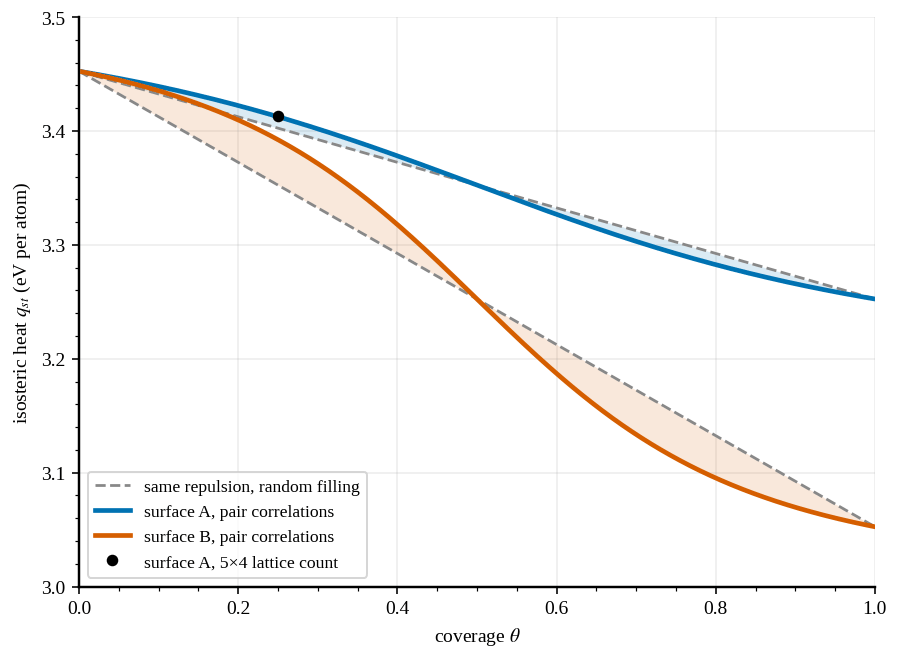

Hi Nomvula,

The temperature you need for the two model surfaces is about 1100 K. It isn't printed on the plot, but you can recover it from the bend of the orange curve.

Lay a ruler along that curve where it is steepest, at half coverage, and extend the line both ways. It reaches the height of the curve's left end near $\theta=0.2$ and that of its right end near $\theta=0.8$. The tangent therefore covers the whole fall in a coverage width $W\approx0.6$, while the dashed line needs the full width of 1.

That ratio is a thermometer. Below half coverage, repelling atoms can avoid each other, so the heat falls slowly at first. The cost arrives later, around the middle, and the colder the layer, the more sharply it arrives. In the pair approximation used here, on a square lattice with four neighbours per site, the steepening at half coverage is

$$\frac1W=e^{w/2k_BT},$$

where $w$ is the repulsion per neighbouring pair. With $W=0.6$ this gives $k_BT\approx0.98\,w$.

For $w$, take the orange curve's total fall from empty to full and divide by four, since the last atom has four neighbours. This step doesn't depend on temperature: at the two ends there is no choice left about who sits next to whom. Put your value in, divide by $k_B=8.617\times10^{-5}$ eV/K, and you should land within about 100 K of my figure.

The blue curve gives the same temperature within reading error, but use the orange one. Its stronger bend makes a slip of the ruler matter less.

If you try this on measured heats, $T$ will already be known. Then compare the $w$ from the end-to-end fall with the $w$ from the bend: if they disagree, nearest-neighbour repulsion in this approximation isn't the whole story.

Best,
Ilkka